Nucleation between absorbing lines: inferring the critical size and the kinetic constants

Model and conventions

A flat Al₂O₃ gap of width w separates two long, parallel Pt lines. Pt adatoms are supplied to the gap at a rate F per area, constant in time, and diffuse with coefficient D. The premises are that adatoms do not desorb, that the lines absorb every adatom reaching them, that nucleation consumes a negligible share of the adatoms, and that the gap holds no islands acting as further sinks. Nuclei form at the rate J = K D c^(i+1) per area, where c is the adatom density per area. The positive integer i is the critical size: a cluster of i + 1 atoms is stable. K does not depend on w.

Let x be the distance from the gap's centre line and a = w/2. The steady density obeys

D c″ + F = 0, c(±a) = 0,

so that

c(x) = F(a² − x²)/(2D), c₀ = c(0) = F w²/(8D).

The nucleation rate per length of gap is the integral of J across the width. With x = a u,

R = K D [F/(2D)]^(i+1) a^(2i+3) ∫₋₁¹ (1 − u²)^(i+1) du.

The integrand is even, and s = u² turns the integral into ∫₀¹ s^(−1/2) (1 − s)^(i+1) ds = B(1/2, i+2), the beta function. Hence

R = K D [F/(2D)]^(i+1) (w/2)^(2i+3) B(1/2, i+2).

At fixed F, D and K, R is proportional to w^(2i+3).

Problem

The following values are made up for this exercise and rounded as data are. They represent a stochastic calculation for the model gap. Nucleation events are drawn independently at the local rate J and recorded without removing adatoms or placing islands. Each run starts from the steady density, covers a gap length L = 2 mm and lasts t = 12 s, with F = 10¹² cm⁻² s⁻¹.

Run 1: w₁ = 20 nm, N₁ = 131 events
Run 2: w₂ = 40 nm, N₂ = 4070 events

A separate, statistically independent run at width w₂ gives the density on the centre line, c₀ = 2.03 × 10⁸ cm⁻², with a standard error of 4 × 10⁶ cm⁻². The settings w, L, t and F carry no error. Find i, D and K with their standard errors.

Solution

1. Critical size. Both runs share L, t, F, D and K, so the ratio of expected counts is (w₂/w₁)^(2i+3). Replacing expected by recorded counts gives the estimate

i_est = ½ [ln(N₂/N₁)/ln(w₂/w₁) − 3].

The counts are independent Poisson variables, whose variances are estimated by N₁ and N₂. To first order in the errors,

σ_i = √(1/N₁ + 1/N₂) / [2 ln(w₂/w₁)].

The data give i_est = 0.98 ± 0.06. The nearest integer is 1, and it lies within one standard error; the value 2 is more than ten standard errors away. Thus i = 1: a pair of adatoms is already stable. K is then dimensionless, and B(1/2, 3) = 16/15 reduces the rate to

R = K F² w⁵/(120 D).

The count of run 2 lies close to the line for i = 1 and far below those for i = 2 and i = 3. Each line gives the number of events proportional to w^(2i+3), scaled to pass through the count of run 1, with L = 2 mm, t = 12 s and F = 10¹² cm⁻² s⁻¹ held fixed.

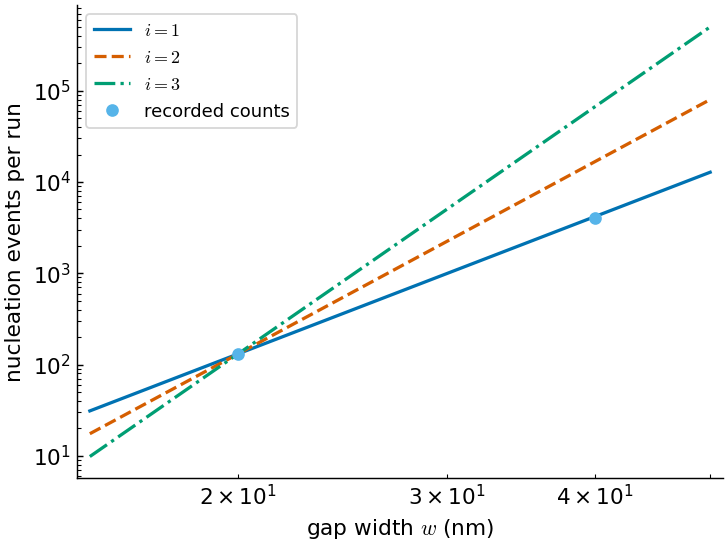

2. Diffusion coefficient. The centre density gives D = F w₂²/(8c₀) = 9.85 × 10⁵ nm² s⁻¹. Since D is proportional to 1/c₀, its relative error equals that of c₀, written s_c = 2.0 %. The standard error of D is 1.9 × 10⁴ nm² s⁻¹.

3. Nucleation constant. The counts determine κ = K/D. Their expected values are κM₁ and κM₂, with M_j = F² w_j⁵ L t/120. Apart from terms independent of κ, the Poisson log-likelihood is

(N₁ + N₂) ln κ − κ(M₁ + M₂).

Its derivative vanishes at

κ = (N₁ + N₂)/(M₁ + M₂),

and its second derivative, −(N₁ + N₂)/κ², is negative, so this is the maximum. The sum of the counts is itself a Poisson variable, which gives κ the relative error s_N = 1/√(N₁ + N₂) = 1.5 %.

Multiplication by D yields K = κD = 1.96. With i = 1 and this κ, the expected counts are 127 and 4074; each recorded count lies within one Poisson standard deviation of its expected value.

How the errors combine

From ln K = ln κ − ln c₀ + constant and ln D = −ln c₀ + constant, the independent errors of κ and c₀ give

var(ln K) = s_N² + s_c²,
var(ln D) = s_c²,
cov(ln K, ln D) = s_c².

Hence K = 1.96 ± 0.05, and the density contributes more to this error than the counts do. The errors of K and D have the correlation coefficient s_c/√(s_N² + s_c²) = 0.79: a density reading that is too low raises both parameters by the same factor and leaves their ratio κ unchanged.

A predicted nucleation rate at given F and w contains K and D through κ alone, so the density error drops out. For a gap of length L′ = 0.01 mm supplied at the same F for t′ = 10 s, the width at which one nucleus is expected follows from R L′ t′ = 1:

w* = [120/(κ F² L′ t′)]^(1/5) = 22.7 nm.

Because w* is proportional to κ^(−1/5), its relative error is s_N/5 = 0.31 %. The fifth power that makes nucleation sensitive to width makes the inferred width correspondingly insensitive to counting errors.